Dear Clara,

The energy of a dipole-coupled vibron at long wavelength can depend on the direction of its wavevector $\mathbf k$, however small $k$ becomes. I derive this dependence from the lattice sum, find the longitudinal-transverse splitting, and then treat a model crystal for the antisymmetric stretch of solid CO$_2$, whose four molecules per cell change the prefactor.

\section*{Premises and conventions}

The crystal is infinite. Its lattice vectors are $\mathbf R$, its reciprocal lattice vectors $\mathbf G$, and its cell volume is $v$. Molecule $s$ of a cell sits at $\mathbf R+\boldsymbol\tau_s$. Each molecule has one excited state, of energy $E_0$ above the ground state, with the static influence of the crystal included in $E_0$. Its transition dipole $\boldsymbol\mu_s$ is real. I use SI units and these premises:
\begin{itemize}
\item Molecules interact as point dipoles through the instantaneous Coulomb interaction in vacuum, with no background polarizability.
\item The Hamiltonian conserves the number of excitations (Heitler--London form).
\item The limit $k\to0$ is taken in the infinite crystal, with retardation already left out.
\end{itemize}
Two dipoles separated by $\mathbf r$ have the interaction energy $\sum_{ab}\mu_{s,a}T_{ab}(\mathbf r)\mu_{s',b}$, where
\begin{equation}
T_{ab}(\mathbf r)=-\partial_a\partial_b\frac{1}{4\pi\varepsilon_0 r}
=\frac{\delta_{ab}-3\hat r_a\hat r_b}{4\pi\varepsilon_0 r^3}.
\label{T}
\end{equation}
I give the Bloch state of sublattice $s$ the amplitude $e^{i\mathbf k\cdot(\mathbf R+\boldsymbol\tau_s)}$ on each of its molecules. With $\mathbf d=\boldsymbol\tau_{s'}-\boldsymbol\tau_s$, the Hamiltonian between two such normalized states is
\begin{equation}
H_{ss'}(\mathbf k)=E_0\delta_{ss'}+\boldsymbol\mu_s\cdot S^{ss'}(\mathbf k)\cdot\boldsymbol\mu_{s'},\qquad
S^{ss'}_{ab}(\mathbf k)=\sum_{\mathbf R}{}' T_{ab}(\mathbf R+\mathbf d)\,e^{i\mathbf k\cdot(\mathbf R+\mathbf d)}.
\label{S}
\end{equation}
The prime omits the molecule itself, $\mathbf R+\mathbf d=0$. Because $T$ falls off as $r^{-3}$ in three dimensions, the sum does not converge absolutely. I define it at fixed small $\mathbf k\neq0$ by a factor $e^{-\delta r^2}$ in each term, with $\delta\to0^+$ after summation.

\section*{Separating the long range}

Choose an inverse length $\eta>0$ and write $1/r=\mathrm{erfc}(\eta r)/r+\mathrm{erf}(\eta r)/r$. The first part gives the short-range tensor. Differentiating it twice yields
\begin{equation}
T^{\rm sr}_{ab}(\mathbf r)=\frac{\delta_{ab}B(r)-r_ar_bC(r)}{4\pi\varepsilon_0},
\label{sr}
\end{equation}
\begin{align}
B(r)&=\frac{\mathrm{erfc}(\eta r)}{r^3}+\frac{2\eta}{\sqrt\pi}\frac{e^{-\eta^2r^2}}{r^2},\\
C(r)&=\frac{3\,\mathrm{erfc}(\eta r)}{r^5}+\frac{2\eta}{\sqrt\pi}e^{-\eta^2r^2}\left(\frac{3}{r^4}+\frac{2\eta^2}{r^2}\right).
\end{align}
Its Gaussian decay makes its lattice sum absolutely convergent, uniformly in $\mathbf k$.

For the second part I use
\begin{equation}
\frac{\mathrm{erf}(\eta r)}{r}=\frac{2}{\sqrt\pi}\int_0^\eta e^{-r^2t^2}\,dt .
\end{equation}
The Fourier transform of $e^{-r^2t^2}$ is $(\pi/t^2)^{3/2}e^{-q^2/4t^2}$. The transform of $\mathrm{erf}(\eta r)/r$ is therefore, with $u=1/t^2$,
\begin{equation}
2\pi\int_0^\eta\frac{e^{-q^2/4t^2}}{t^3}\,dt
=\pi\int_{1/\eta^2}^{\infty}e^{-q^2u/4}\,du
=\frac{4\pi}{q^2}e^{-q^2/4\eta^2}.
\label{ft}
\end{equation}
Divide by $4\pi\varepsilon_0$, write the function as its inverse transform, and apply $-\partial_a\partial_b$ under the integral, which the Gaussian permits. Each derivative brings down a factor $iq$, so the long-range tensor is
\begin{equation}
T^{\rm lr}_{ab}(\mathbf r)=\int\frac{d^3q}{(2\pi)^3}\,\tilde T_{ab}(\mathbf q)\,e^{i\mathbf q\cdot\mathbf r},\qquad
\tilde T_{ab}(\mathbf q)=\frac{q_aq_b}{\varepsilon_0q^2}e^{-q^2/4\eta^2}.
\label{lr}
\end{equation}
This transform is bounded and continuous except at $\mathbf q=0$, where its value depends on the direction of approach.

Poisson summation turns the lattice sum of $T^{\rm lr}$ into a sum over $\mathbf G$. The factor $e^{-\delta r^2}$ replaces $\tilde T$ by its average over a normalized Gaussian in $\mathbf q$, whose width vanishes with $\delta$. For small nonzero $\mathbf k$ no point $\mathbf k+\mathbf G$ is zero, so each average tends to $\tilde T(\mathbf k+\mathbf G)$. The Gaussian decay of $\tilde T$ allows the limit to be taken term by term.

The Poisson sum includes $\mathbf R+\mathbf d=0$ when $s=s'$, and this term must be removed. Averaging $q_aq_b/q^2$ over angles gives $\delta_{ab}/3$, hence
\begin{equation}
T^{\rm lr}_{ab}(0)=\frac{\delta_{ab}}{3\varepsilon_0}\int\frac{d^3q}{(2\pi)^3}e^{-q^2/4\eta^2}
=\frac{\eta^3}{3\pi^{3/2}\varepsilon_0}\delta_{ab}.
\label{self}
\end{equation}
With $\mathbf q=\mathbf k+\mathbf G$, the complete sum is
\begin{equation}
\begin{split}
S^{ss'}_{ab}(\mathbf k)={}&\sum_{\mathbf R}{}'T^{\rm sr}_{ab}(\mathbf R+\mathbf d)e^{i\mathbf k\cdot(\mathbf R+\mathbf d)}
+\frac{1}{\varepsilon_0v}\sum_{\mathbf G}\frac{q_aq_b}{q^2}e^{-q^2/4\eta^2}e^{-i\mathbf G\cdot\mathbf d}\\
&-\delta_{ss'}\delta_{ab}\frac{\eta^3}{3\pi^{3/2}\varepsilon_0}.
\end{split}
\label{ewald}
\end{equation}

\section*{The limit of small wavevector}

Let $k\to0$ along a fixed unit vector $\hat{\mathbf k}$. The short-range sum and every term with $\mathbf G\neq0$ are continuous at $\mathbf k=0$, so their limits do not depend on $\hat{\mathbf k}$. The term $\mathbf G=0$ tends to $\hat k_a\hat k_b/(\varepsilon_0v)$. Thus
\begin{equation}
S^{ss'}_{ab}(\mathbf k)\to\frac{\hat k_a\hat k_b}{\varepsilon_0v}+A^{ss'}_{ab},
\label{limit}
\end{equation}
where $A^{ss'}$ is a constant tensor. The first term is nonanalytic: it keeps its dependence on direction at vanishing $k$.

The trace of $A^{ss'}$ follows without evaluating a sum. By Eq.~\eqref{T}, $\sum_aT_{aa}=0$ for $r\neq0$. Every term of the original sum, with its convergence factor, is therefore traceless, and so is the limit. Since $\sum_a\hat k_a^2=1$,
\begin{equation}
\sum_aA^{ss'}_{aa}=-\frac{1}{\varepsilon_0v}.
\label{trace}
\end{equation}

Now take a cubic Bravais lattice with one molecule per cell. The tensor $A$ is invariant under the cubic rotations and is therefore a multiple of the unit tensor. Equation~\eqref{trace} fixes the multiple as $-1/(3\varepsilon_0v)$, and the dipole sum $L(\mathbf k)=\boldsymbol\mu\cdot S(\mathbf k)\cdot\boldsymbol\mu$ becomes
\begin{equation}
L(\mathbf k)\to\frac{(\boldsymbol\mu\cdot\hat{\mathbf k})^2-\mu^2/3}{\varepsilon_0v}.
\label{L}
\end{equation}
For $\hat{\mathbf k}\parallel\boldsymbol\mu$ the shift is $2\mu^2/(3\varepsilon_0v)$, and for $\hat{\mathbf k}\perp\boldsymbol\mu$ it is $-\mu^2/(3\varepsilon_0v)$. The difference is
\begin{equation}
E_L-E_T=\frac{\mu^2}{\varepsilon_0v}.
\label{LT}
\end{equation}

Electrostatics identifies the two terms. A dipole wave of amplitude $\boldsymbol\mu$ per cell has the macroscopic polarization amplitude $\mathbf P=\boldsymbol\mu/v$. Without free charge, $\mathbf k\cdot(\varepsilon_0\mathbf E+\mathbf P)=0$. In the instantaneous limit $\mathbf E$ is parallel to $\mathbf k$, so
\begin{equation}
\mathbf E=-\frac{\hat{\mathbf k}(\hat{\mathbf k}\cdot\mathbf P)}{\varepsilon_0},\qquad
-\boldsymbol\mu\cdot\mathbf E=\frac{(\boldsymbol\mu\cdot\hat{\mathbf k})^2}{\varepsilon_0v}.
\end{equation}
This is the nonanalytic term. The remainder, $-\mu^2/(3\varepsilon_0v)$, is $-\boldsymbol\mu$ times the Lorentz field $\mathbf P/(3\varepsilon_0)$.

Do the longitudinal and transverse energies meet as the wavevector vanishes? The plot shows the dipole sum $L(\mathbf k)$, in units of $\mu^2/(\varepsilon_0v)$, for a simple cubic lattice of edge $a$ with one molecule per cell; $\boldsymbol\mu$ is fixed along a cube axis, and $\mathbf k$ runs along the same axis or along a perpendicular one. The two curves stay apart down to $k\to0$, where they reach the limits $2/3$ and $-1/3$ of Eq.~\eqref{L}.

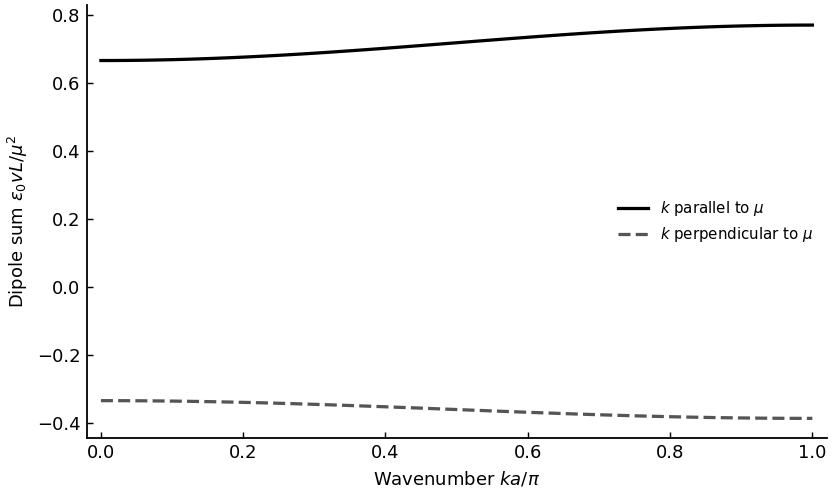

\section*{What symmetry changes}

With one molecule per cell and one transition, Eq.~\eqref{limit} gives for any Bravais lattice
\begin{equation}
E(\hat{\mathbf k})=E_0+\boldsymbol\mu\cdot A\cdot\boldsymbol\mu+\frac{(\boldsymbol\mu\cdot\hat{\mathbf k})^2}{\varepsilon_0v}.
\end{equation}
The band position depends on propagation direction even when the lattice is cubic, because the fixed dipole selects an axis. The lattice symmetry enters through $A$, which shifts all directions equally.

The case of three degenerate transitions per molecule, with dipoles $\mu\hat{\mathbf x}$, $\mu\hat{\mathbf y}$ and $\mu\hat{\mathbf z}$, is different. The Hamiltonian is then the matrix $E_0\delta_{ab}+\mu^2S_{ab}$. On a cubic lattice its eigenvectors are $\hat{\mathbf k}$ and the two directions normal to it. The levels are $E_0+2\mu^2/(3\varepsilon_0v)$ once and $E_0-\mu^2/(3\varepsilon_0v)$ twice, for every $\hat{\mathbf k}$. The polarizations turn with $\hat{\mathbf k}$ while the energies stay fixed.

If the lattice is orthorhombic, $A$ is diagonal with entries $A_1,A_2,A_3$. For $\hat{\mathbf k}$ along axis $j$ the longitudinal level lies at $E_0+\mu^2[A_j+1/(\varepsilon_0v)]$. Turning $\hat{\mathbf k}$ from axis $i$ to axis $j$ moves this level by $\mu^2(A_j-A_i)$, so unequal entries make the longitudinal energy itself depend on direction.

\section*{Four molecules per cubic cell}

For the CO$_2$ vibron I assume a model structure: a cubic cell of edge $a$, $v=a^3$, with four linear molecules at
\begin{equation}
\begin{aligned}
\boldsymbol\tau_1&=(0,0,0), & \mathbf n_1&=(1,1,1)/\sqrt3,\\
\boldsymbol\tau_2&=(a/2,0,a/2), & \mathbf n_2&=(-1,-1,1)/\sqrt3,\\
\boldsymbol\tau_3&=(a/2,a/2,0), & \mathbf n_3&=(1,-1,-1)/\sqrt3,\\
\boldsymbol\tau_4&=(0,a/2,a/2), & \mathbf n_4&=(-1,1,-1)/\sqrt3 .
\end{aligned}
\label{structure}
\end{equation}
The antisymmetric stretch moves the nuclei along the molecular axis, so axial symmetry gives $\boldsymbol\mu_s=\mu\mathbf n_s$. Reversing one $\mathbf n_s$ would change the sign of one basis state and leave the energies unchanged. Define the energy scale $J=\mu^2/(\varepsilon_0a^3)$.

Each sublattice is simple cubic. The diagonal entries of the constant part of $H-E_0$ are therefore $-J/3$, by the argument that led to Eq.~\eqref{L}.

For two different sublattices, $\mathbf d$ has one zero component, along an axis I call $c$, and two components $\pm a/2$. The set of points $\mathbf R+\mathbf d$ is unchanged when any one coordinate is reversed, so $A^{ss'}$ is diagonal. Exchanging the other two axes also preserves the set, and those two diagonal entries are equal. Write $A^{ss'}_{cc}=\kappa/(\varepsilon_0a^3)$, with the same number $\kappa$ for all pairs by cubic symmetry. In each of the six pairs of Eq.~\eqref{structure}, the product of the $c$ components of $\mathbf n_s$ and $\mathbf n_{s'}$ is $-1/3$, while the other two products are $+1/3$ and $-1/3$. The two equal entries cancel, leaving $-J\kappa/3$ for every pair.

To obtain $\kappa$, take $\mathbf d=(a/2,0,a/2)$, so that $c=y$, and put $\mathbf r=\mathbf R+\mathbf d$. The constant part of Eq.~\eqref{ewald} gives
\begin{equation}
\kappa=\frac{a^3}{4\pi}\sum_{\mathbf R}\left[B(r)-y^2C(r)\right]
+\sum_{\mathbf G\neq0}\frac{G_y^2}{G^2}e^{-G^2/4\eta^2}\cos(\mathbf G\cdot\mathbf d).
\label{kappa}
\end{equation}
With $\eta=\sqrt\pi/a$ the sums give $\kappa=0.356$.

Let $f_s=\mathbf n_s\cdot\hat{\mathbf k}$. Adding the nonanalytic term, the limiting Hamiltonian is
\begin{equation}
H_{ss'}=\left[E_0-\frac{1-\kappa}{3}J\right]\delta_{ss'}-\frac{\kappa}{3}J+Jf_sf_{s'} .
\label{H4}
\end{equation}
Equation~\eqref{structure} provides two sums,
\begin{equation}
\sum_s\mathbf n_s=0,\qquad \sum_sn_{s,a}n_{s,b}=\frac43\delta_{ab},
\end{equation}
and hence $\sum_sf_s=0$ and $\sum_sf_s^2=4/3$ for every direction. They diagonalize $H$:
\begin{itemize}
\item The uniform vector $(1,1,1,1)/2$ is orthogonal to $f$. The second term of Eq.~\eqref{H4} acts on it with eigenvalue $-4\kappa J/3$. Its total dipole vanishes, so the level is dark.
\item The vector $f$ is orthogonal to the uniform vector. The last term acts on it with eigenvalue $4J/3$. Its total dipole is proportional to $\sum_sf_s\mathbf n_s=\frac43\hat{\mathbf k}$, so the level is longitudinal.
\item For the two remaining vectors $w$ both terms vanish. Their dipole obeys $\hat{\mathbf k}\cdot\sum_sw_s\mathbf n_s=\sum_sw_sf_s=0$, so these levels are transverse.
\end{itemize}
The energies are
\begin{equation}
E_T=E_0-\frac{1-\kappa}{3}J,\qquad
E_L=E_T+\frac43J,\qquad
E_{\rm dark}=E_T-\frac{4\kappa}{3}J.
\label{levels}
\end{equation}
With the volume per molecule $v_m=a^3/4$, the splitting is
\begin{equation}
E_L-E_T=\frac{4\mu^2}{3\varepsilon_0a^3}=\frac{\mu^2}{3\varepsilon_0v_m}.
\label{final}
\end{equation}
Inserting $v_m$ for $v$ in Eq.~\eqref{LT} would give three times this value. The factor $1/3$ arises because the four axes distribute their squared dipoles equally over three polarizations, of which one is longitudinal.

\section*{Numbers for the model vibron}

I assume a cell edge $a=0.55$ nm and a transition dipole $\mu=0.3$ D for the antisymmetric stretch. The energy scale is then $J=4.24$ meV, and Eq.~\eqref{levels} places the levels relative to $E_0$ as follows:
\begin{itemize}
\item dark level: 2.93 meV below $E_0$;
\item two transverse levels: 0.910 meV below $E_0$;
\item longitudinal level: 4.75 meV above $E_0$.
\end{itemize}
The longitudinal-transverse splitting is 5.66 meV, or 45.6 cm$^{-1}$ after division by $hc$. In this model it is the same for every propagation direction, and it scales as $\mu^2/a^3$.

With best regards,\\
Martin